# Capacitance of a sphere above a grounded plane: solution key

## Problem

A conducting sphere of radius $a$ has its centre on the $z$ axis at height $d>a$ above an infinite conducting plane $z=0$. The plane is grounded, the sphere is held at the potential $V$, and the space between them is a vacuum. The gap is $g=d-a$, and $\alpha>0$ is defined by $\cosh\alpha=d/a$.

**(a)** Separate Laplace's equation in bispherical coordinates and show that the capacitance is

$$C=4\pi\varepsilon_0\,a\sinh\alpha\sum_{m=1}^{\infty}\frac{1}{\sinh m\alpha}.\tag{1}$$

**(b)** Derive (1) again by the method of images, without using part (a).

**(c)** State what each route assumes, and relate the two series for the potential.

**(d)** Find the behaviour of $C$ as the sphere approaches contact.

**(e)** Find the force on the sphere and use it to calibrate a sphere-plate force balance.

## Conventions and uniqueness

SI units are used. The distance from the $z$ axis is $\rho$, the azimuth is $\varphi$, and $r^2=\rho^2+z^2$. The field region is the part of the half-space $z>0$ outside the sphere. The potential $\Phi$ is continuous up to the boundary and satisfies

$$\nabla^2\Phi=0,\qquad \Phi=V\ \text{on the sphere},\qquad \Phi=0\ \text{on the plane},\qquad \Phi\to0\ \text{as}\ r\to\infty.\tag{2}$$

The capacitance is $C=Q/V$, where $Q$ is the charge on the sphere.

The difference of two solutions of (2) is harmonic and vanishes on both conductors and at infinity. By the maximum principle it vanishes throughout the region. Any function that meets all the conditions (2) is therefore the potential, however it was constructed.

## (a) First derivation: bispherical R-separation

### Step 1. Coordinates and scale factors

For a length $c>0$, still to be chosen, define $\eta\ge0$ and $0\le\xi\le\pi$ by

$$\rho=\frac{c\sin\xi}{w},\qquad z=\frac{c\sinh\eta}{w},\qquad w=\cosh\eta-\cos\xi.\tag{3}$$

These two relations combine into $z+i\rho=c\coth[(\eta-i\xi)/2]$. This is an analytic function of $\eta-i\xi$, so the coordinate lines in a meridian plane are orthogonal and the two scale factors are equal. Their common value is the modulus of the derivative, $c/(2|\sinh[(\eta-i\xi)/2]|^2)=c/w$. The azimuthal scale factor is $\rho$. Hence

$$h_\eta=h_\xi=\frac{c}{w},\qquad h_\varphi=\frac{c\sin\xi}{w}.$$

The identity $\sinh^2\eta+\sin^2\xi=w(\cosh\eta+\cos\xi)$ gives $r^2+c^2=2c^2\cosh\eta/w$. For $\eta>0$ the right side equals $2cz\coth\eta$, and completing the square gives

$$\rho^2+(z-c\coth\eta)^2=\frac{c^2}{\sinh^2\eta}.$$

A surface of constant $\eta>0$ is thus a sphere of radius $c/\sinh\eta$ centred at height $c\coth\eta$. These spheres are nested and shrink to the point $z=c$ on the axis as $\eta\to\infty$. The surface $\eta=0$ is the plane. The conducting sphere becomes the surface $\eta=\alpha$ if we choose

$$c=a\sinh\alpha=\sqrt{d^2-a^2},\tag{4}$$

since its radius is then $a$ and its centre lies at $a\cosh\alpha=d$. The field region is $0<\eta<\alpha$. In it, $r\to\infty$ corresponds to $w\to0$, that is, to the corner $\eta=\xi=0$.

### Step 2. Removing the factor that prevents separation

The boundary data do not depend on $\varphi$, so we seek an axially symmetric potential. With the scale factors above, the Laplacian in orthogonal coordinates becomes

$$\nabla^2\Phi=\frac{w^3}{c^2}\left[\frac{\partial}{\partial\eta}\left(\frac1w\frac{\partial\Phi}{\partial\eta}\right)+\frac{1}{\sin\xi}\frac{\partial}{\partial\xi}\left(\frac{\sin\xi}{w}\frac{\partial\Phi}{\partial\xi}\right)\right].$$

The factor $1/w$ inside the derivatives couples the two variables. R-separation means writing the solution as a fixed, known function times a product of functions of one variable each. Put

$$u=w^{-1/2},\qquad \Phi=\frac{\Psi}{u}=\sqrt w\,\Psi.$$

For a derivative $\partial$ with respect to either variable,

$$\frac1w\,\partial\Phi=u\,\partial\Psi-\Psi\,\partial u.\tag{5}$$

On differentiating again, the products of first derivatives cancel. The square bracket in the Laplacian reduces to $u\,L\Psi-\Psi\,Lu$, where

$$L=\frac{\partial^2}{\partial\eta^2}+\frac{1}{\sin\xi}\frac{\partial}{\partial\xi}\sin\xi\frac{\partial}{\partial\xi}.$$

Direct differentiation, followed by the identity of Step 1, gives

$$Lu=\frac34\,\frac{\sinh^2\eta+\sin^2\xi}{w^{5/2}}-\frac{\tfrac12\cosh\eta+\cos\xi}{w^{3/2}}=\frac{\cosh\eta-\cos\xi}{4w^{3/2}}=\frac u4.$$

Therefore

$$\nabla^2\Phi=\frac{w^{5/2}}{c^2}\left(L\Psi-\frac14\Psi\right),$$

and Laplace's equation is equivalent to $L\Psi=\Psi/4$, which separates.

### Step 3. The separated solutions

Set $\Psi=H(\eta)X(\xi)$. The angular equation is Legendre's equation in the variable $x=\cos\xi$. The field region contains parts of the axis with $\xi=0$ (above the sphere) and with $\xi=\pi$ (in the gap), so $X$ has to be bounded at both ends. This selects the eigenvalues $-n(n+1)$ of the angular part of $L$ and the Legendre polynomials $X=P_n(\cos\xi)$, with $n=0,1,2,\dots$ and $P_n(1)=1$. The remaining equation is

$$H''=\left[n(n+1)+\tfrac14\right]H=k_n^2H,\qquad k_n=n+\tfrac12.$$

The separated solutions of Laplace's equation are

$$\Phi_n^{\pm}=\sqrt{\cosh\eta-\cos\xi}\;e^{\pm(n+1/2)\eta}\,P_n(\cos\xi).\tag{6}$$

### Step 4. Boundary conditions

The condition on the plane selects the combination $\sinh k_n\eta$. On the sphere, $\Phi=V$ requires $\Psi=Vu$, so we need the Legendre expansion of $u$. In the generating function $(1-2tx+t^2)^{-1/2}=\sum_n t^nP_n(x)$, valid for $|t|<1$, put $t=e^{-\eta}$. Then $1-2tx+t^2=2e^{-\eta}w$, and

$$u=\frac{1}{\sqrt{\cosh\eta-\cos\xi}}=\sqrt2\sum_{n=0}^{\infty}e^{-k_n\eta}P_n(\cos\xi),\qquad\eta>0.\tag{7}$$

Matching the coefficients at $\eta=\alpha$ gives

$$\Phi=V\sqrt{2w}\sum_{n=0}^{\infty}A_n\sinh(k_n\eta)\,P_n(\cos\xi),\qquad A_n=\frac{e^{-k_n\alpha}}{\sinh k_n\alpha}.\tag{8}$$

Since $|P_n|\le1$, the $n$th term of the sum is bounded by $e^{-k_n\alpha}$ for $0\le\eta\le\alpha$. Differentiation adds factors that grow as powers of $n$, so the series and its derivatives converge uniformly, and (8) is harmonic. The sum is bounded and the prefactor $\sqrt w$ tends to zero at infinity. All the conditions (2) are met.

### Step 5. The charge

The coordinate $\eta$ increases towards the interior of the sphere, so the normal pointing into the vacuum is $-\mathbf e_\eta$. The surface charge density is therefore $\sigma=+\varepsilon_0h_\eta^{-1}\,\partial\Phi/\partial\eta$. With the area element $h_\xi h_\varphi\,d\xi\,d\varphi$ and with (5),

$$Q=2\pi\varepsilon_0c\int_{-1}^{1}\frac1w\frac{\partial\Phi}{\partial\eta}\,dx=2\pi\varepsilon_0c\int_{-1}^{1}\left(u\frac{\partial\Psi}{\partial\eta}-\Psi\frac{\partial u}{\partial\eta}\right)dx,$$

evaluated at $\eta=\alpha$. Insert (7) for $u$ and take $\Psi=u\Phi$ from (8). The orthogonality relation $\int_{-1}^1P_nP_l\,dx=\delta_{nl}/k_n$ removes the cross terms. Each diagonal term contains the Wronskian

$$e^{-k_n\eta}\,k_n\cosh k_n\eta+k_ne^{-k_n\eta}\sinh k_n\eta=k_n,$$

which cancels the $1/k_n$ of the normalisation. The two factors $\sqrt2$ supply a factor 2, and

$$C=4\pi\varepsilon_0c\sum_{n=0}^{\infty}A_n=8\pi\varepsilon_0c\sum_{n=0}^{\infty}\frac{1}{e^{(2n+1)\alpha}-1}.\tag{9}$$

### Step 6. Resummation

Expand each coefficient as a geometric series:

$$A_n=2\sum_{m=1}^{\infty}e^{-(2n+1)m\alpha}.\tag{10}$$

All the terms are positive, so the order of summation may be exchanged:

$$\sum_{n=0}^{\infty}A_n=\sum_{m=1}^{\infty}\frac{2e^{-m\alpha}}{1-e^{-2m\alpha}}=\sum_{m=1}^{\infty}\frac{1}{\sinh m\alpha}.$$

With $c=a\sinh\alpha$, equation (9) becomes (1).

## (b) Second derivation: successive images

### Step 1. The two elementary images

*Plane.* A charge $q$ at height $z$ and a charge $-q$ at height $-z$, both on the axis, are equidistant from every point of the plane. Together they give it zero potential.

*Sphere.* Let a charge $q$ lie at a distance $D>a$ from the centre, and mark the point at distance $a^2/D$ from the centre on the same ray. A point of the spherical surface at angle $\theta$ from that ray has distances $R$ from the charge and $R'$ from the marked point, with

$$R'^2=a^2+\frac{a^4}{D^2}-\frac{2a^3}{D}\cos\theta=\frac{a^2}{D^2}\left(D^2+a^2-2aD\cos\theta\right)=\frac{a^2}{D^2}R^2.$$

A charge $-qa/D$ at the marked point therefore cancels the potential of $q$ on the whole surface of the sphere.

### Step 2. The chain of charges

Begin with $q_1=4\pi\varepsilon_0aV$ at the centre, $z_1=d$. This charge gives the sphere the potential $V$. Its mirror charge $-q_1$ at $-z_1$ restores zero potential on the plane but disturbs the sphere. The disturbance is cancelled by a charge $q_2$ inside the sphere, which needs a mirror charge in turn.

At the general stage, the mirror charge $-q_m$ at $-z_m$ lies at the distance $D=d+z_m$ below the centre. Its image in the sphere has the charge and height

$$q_{m+1}=\frac{a}{d+z_m}\,q_m,\qquad z_{m+1}=d-\frac{a^2}{d+z_m}.\tag{11}$$

### Step 3. Solving the recursion

Define $p_m=q_1/q_m$. The first relation in (11) reads $p_{m+1}/p_m=(d+z_m)/a$. Add $d$ to both sides of the second relation and divide by $a$:

$$\frac{p_{m+2}}{p_{m+1}}=\frac{2d}{a}-\frac{p_m}{p_{m+1}}.$$

Multiplication by $p_{m+1}$ makes this linear, with constant coefficients:

$$p_{m+2}-2\cosh\alpha\;p_{m+1}+p_m=0,\qquad p_1=1,\quad p_2=2\cosh\alpha.$$

The characteristic roots are $e^{\pm\alpha}$, and the initial values fix $p_m=\sinh m\alpha/\sinh\alpha$. The heights follow from $z_m=a\,p_{m+1}/p_m-d$ and the addition theorem for $\sinh(m\alpha+\alpha)$. With the abbreviation $c=a\sinh\alpha$,

$$q_m=\frac{4\pi\varepsilon_0cV}{\sinh m\alpha},\qquad z_m=c\coth m\alpha.\tag{12}$$

The heights decrease from $d$ towards $c$. Because $c^2=(d-a)(d+a)>g^2$, every $q_m$ lies inside the sphere, at least the distance $c-g$ from its surface. Every mirror charge lies below the plane.

### Step 4. Convergence and boundary values

Let $R_m^{\pm}=\sqrt{\rho^2+(z\mp z_m)^2}$ be the distances from a field point to $q_m$ and to its mirror charge. The proposed potential is

$$\Phi=\frac{1}{4\pi\varepsilon_0}\sum_{m=1}^{\infty}q_m\left(\frac{1}{R_m^+}-\frac{1}{R_m^-}\right).\tag{13}$$

The addition theorem gives $\sinh(m+1)\alpha>e^{\alpha}\sinh m\alpha$, so $q_{m+1}/q_m<e^{-\alpha}$. The charges decrease at least geometrically and stay a finite distance from the field region. The series therefore converges uniformly there, is harmonic, and tends to zero at infinity. Each pair vanishes on the plane.

On the sphere, consider the first $M$ pairs. The charge $q_1$ contributes $V$, and each $-q_m$ with $m<M$ is cancelled by $q_{m+1}$. What remains is the potential of $-q_M$, whose distance from the surface exceeds $c$. Its magnitude is less than $|q_M|/(4\pi\varepsilon_0c)=|V|/\sinh M\alpha$, which tends to zero as $M\to\infty$. Thus (13) satisfies (2).

### Step 5. The charge

By Gauss's law, $Q$ is $\varepsilon_0$ times the outward flux of the field through the surface of the sphere. That field is the field of the point charges, and the surface encloses all the $q_m$ and none of the mirror charges. Hence

$$C=\frac1V\sum_{m=1}^{\infty}q_m=4\pi\varepsilon_0\,a\sinh\alpha\sum_{m=1}^{\infty}\frac{1}{\sinh m\alpha},$$

which is (1). The first term is $4\pi\varepsilon_0a$, the capacitance of the isolated sphere. The second is $a/(2d)$ times the first.

## (c) What each route assumes

**Premises shared by both routes.** The field is static. The sphere and the infinite plane are equipotentials, and there is no third body. The space between them is free of charge and has the permittivity $\varepsilon_0$. The potential vanishes at infinity, and $d>a$. Both routes use the uniqueness theorem to identify the constructed function with the potential. Neither restricts the size of $g/a$, so (1) holds for every $g>0$.

**The separation route** needs both conductors to be coordinate surfaces of one bispherical system, which (4) arranges with $c>0$. It needs the identity $Lu=u/4$, which makes the equation for $\Psi$ separable. It uses the axial symmetry of the data, boundedness on the axis, and the generating function and orthogonality of the Legendre polynomials. The charge is obtained by integrating the surface density. Termwise differentiation and integration rest on the bound $e^{-k_n\alpha}$ with $\alpha>0$.

**The image route** needs Coulomb's law, superposition, and the two elementary images, which exist because one boundary is a plane and the other a sphere. The sphere's potential has to be uniform, so that one central charge can start the chain. The charge is obtained from Gauss's law. Convergence rests on $q_{m+1}/q_m<e^{-\alpha}<1$. No curvilinear coordinates or Legendre functions enter, and $\alpha$ arises from the roots of a difference equation.

**Relation between the two series.** Insert (10) into (8), write $\sinh k_n\eta$ as a difference of exponentials, and sum over $n$ with (7). Absolute convergence permits the exchange of sums, and

$$\Phi=V\sqrt w\sum_{m=1}^{\infty}\left[\frac{1}{\sqrt{\cosh(2m\alpha-\eta)-\cos\xi}}-\frac{1}{\sqrt{\cosh(2m\alpha+\eta)-\cos\xi}}\right].$$

From (3) and (12), the distances to the image charges are

$$(R_m^{\pm})^2=\frac{c^2\,[\cosh(2m\alpha\mp\eta)-\cos\xi]}{w\sinh^2m\alpha}.$$

The $m$th term of the last series is therefore the $m$th pair in (13). The two routes sum one double series in opposite orders: a fixed $n$ gives a bispherical mode, and a fixed $m$ gives a pair of images.

## (d) The approach to contact

As $\alpha\to0$ at fixed $m$, the ratio $q_m/q_1=\sinh\alpha/\sinh m\alpha$ tends to $1/m$. The limiting series is the harmonic series, so $C$ diverges. To find the rate, write $S(\alpha)=\sum_{m\ge1}1/\sinh m\alpha$ and use the Euler–Maclaurin formula. For a function $f$ that is smooth on $[0,\infty)$ and decays exponentially together with its derivatives,

$$\alpha\sum_{m=1}^{\infty}f(m\alpha)=\int_0^\infty f(t)\,dt-\frac{\alpha}{2}f(0)+O(\alpha^2).\tag{14}$$

Remove the pole of $1/\sinh t$ by choosing $f(t)=1/\sinh t-e^{-t}/t$, for which $f(0)=1$. The subtracted part can be summed in closed form:

$$\alpha\sum_{m=1}^{\infty}\frac{e^{-m\alpha}}{m\alpha}=-\ln(1-e^{-\alpha})=-\ln\alpha+\frac\alpha2+O(\alpha^2).$$

The integral of $f$ follows from the exponential integral $E_1(\delta)=-\gamma-\ln\delta+O(\delta)$, where Euler's constant $\gamma$ is 0.5772:

$$\int_0^\infty f\,dt=\lim_{\delta\to0}\left[-\ln\tanh\frac\delta2-E_1(\delta)\right]=\ln2+\gamma.$$

When the two parts are added, the terms linear in $\alpha$ cancel:

$$\alpha S=\ln\frac2\alpha+\gamma+O(\alpha^2).$$

Now $g=a(\cosh\alpha-1)$ gives $\alpha^2=(2g/a)[1+O(g/a)]$, and $\sinh\alpha/\alpha=1+O(\alpha^2)$. Hence

$$C=2\pi\varepsilon_0a\left[\ln\frac{2a}{g}+2\gamma+O\!\left(\frac ga\ln\frac ag\right)\right].\tag{15}$$

The capacitance diverges as $2\pi\varepsilon_0a\ln(a/g)$. The bracket exceeds $\ln(a/g)$ by an amount that tends to the constant $\ln2+2\gamma$, equal to 1.848.

## (e) Force and calibration

### The force from the capacitance

Let the gap increase by $\delta g$ at fixed $V$. The source supplies the work $V^2\delta C$ and the field energy rises by $\tfrac12V^2\delta C$. The difference is the work $F_z\,\delta g$ done by the electric force on the sphere, counted positive upwards. Thus $F_z=\tfrac12V^2\,dC/dg$. Differentiating (1) with $dg/d\alpha=a\sinh\alpha$ gives

$$F_z=-2\pi\varepsilon_0V^2\sum_{m=2}^{\infty}\frac{m\coth m\alpha-\coth\alpha}{\sinh m\alpha}.\tag{16}$$

The term $m=1$ vanishes. Every other term of the sum is positive, because $t\coth t$ increases for $t>0$. The force is therefore an attraction at every gap.

### The force from the images

The Maxwell stress on a surface enclosing the sphere is determined by the field on that surface. The force therefore equals the Coulomb force of all the mirror charges on all the $q_m$. From (12), $z_m+z_l=c\sinh(m+l)\alpha/(\sinh m\alpha\,\sinh l\alpha)$, so

$$F_z=-\frac{1}{4\pi\varepsilon_0}\sum_{m,l\ge1}\frac{q_mq_l}{(z_m+z_l)^2}=-4\pi\varepsilon_0V^2\sum_{m,l\ge1}\frac{\sinh m\alpha\,\sinh l\alpha}{\sinh^2(m+l)\alpha}.$$

Collect the terms with $m+l=N$. The product formula for hyperbolic sines and a finite geometric sum give

$$\sum_{m=1}^{N-1}\sinh m\alpha\,\sinh(N-m)\alpha=\tfrac12\left(N\cosh N\alpha-\coth\alpha\,\sinh N\alpha\right),$$

and the sum over $N$ reproduces (16).

### The force at small gaps

Termwise differentiation gives $d(\alpha S)/d\alpha=\sum_m j(m\alpha)$, where $j(t)$ is the derivative of $t/\sinh t$. This function has $j(0)=0$, and its integral over $[0,\infty)$ is $-1$. By (14), $d(\alpha S)/d\alpha=-1/\alpha+O(\alpha)$. With $C=4\pi\varepsilon_0a(\sinh\alpha/\alpha)\,\alpha S$, it follows that

$$F_z=-F_0\left[1+O\!\left(\frac ga\ln\frac ag\right)\right],\qquad F_0=\frac{\pi\varepsilon_0aV^2}{g}.\tag{17}$$

### Numerical answer

Take a sphere of radius 100 µm at a potential of 0.5 V. The isolated sphere has a capacitance of 11.13 fF. In the table, the sums (1) and (16) are carried to a last term with $m\alpha>25$, and (15) is evaluated without its remainder.

| $g$ (µm) | $\alpha$ | $C$ from (1) (fF) | $C$ from (15) (fF) | $-F_z$ from (16) (pN) | $-F_z/F_0$ |
|---|---|---|---|---|---|
| 0.1 | 0.0447 | 48.73 | 48.71 | 6930 | 0.997 |
| 1 | 0.141 | 36.03 | 35.90 | 681 | 0.980 |
| 10 | 0.444 | 23.98 | 23.09 | 60.8 | 0.874 |
| 100 | 1.32 | 14.92 | 10.28 | 3.36 | 0.483 |

At the smallest gap, the leading logarithm $2\pi\varepsilon_0a\ln(a/g)$ by itself gives 38.4 fF, which is 79 per cent of the value from (1).

The capacitance follows the straight line of (15) near contact and levels off towards the isolated-sphere value of 11.13 fF at wide gaps, as the plot of (1) and (15) against $g$ on a logarithmic axis shows for the radius of 100 µm. The small-gap form lies below the full series, by 3.7 per cent at a gap of 10 µm and by 31 per cent when the gap equals the radius.

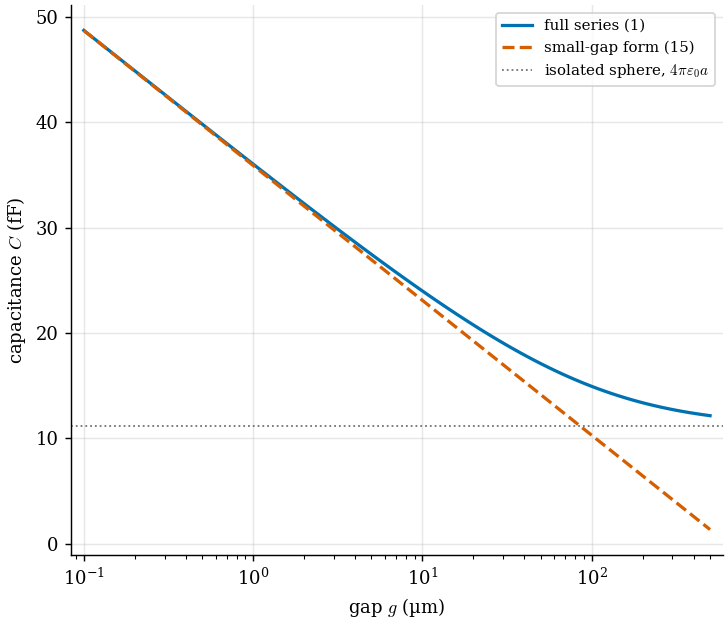

For the calibration, let the balance hold the gap fixed and return a signal $U$ proportional to the attraction, so that $-F_z=\kappa U$. As data of the exercise, take a reading of 40 mV at the gap of 1 µm and the potential above. Equation (16) gives an attraction of 681 pN, so the calibration constant $\kappa$ is 17.0 nN/V. Using $F_0$ from (17) in its place would give 17.4 nN/V, which is too large by 2.1 per cent.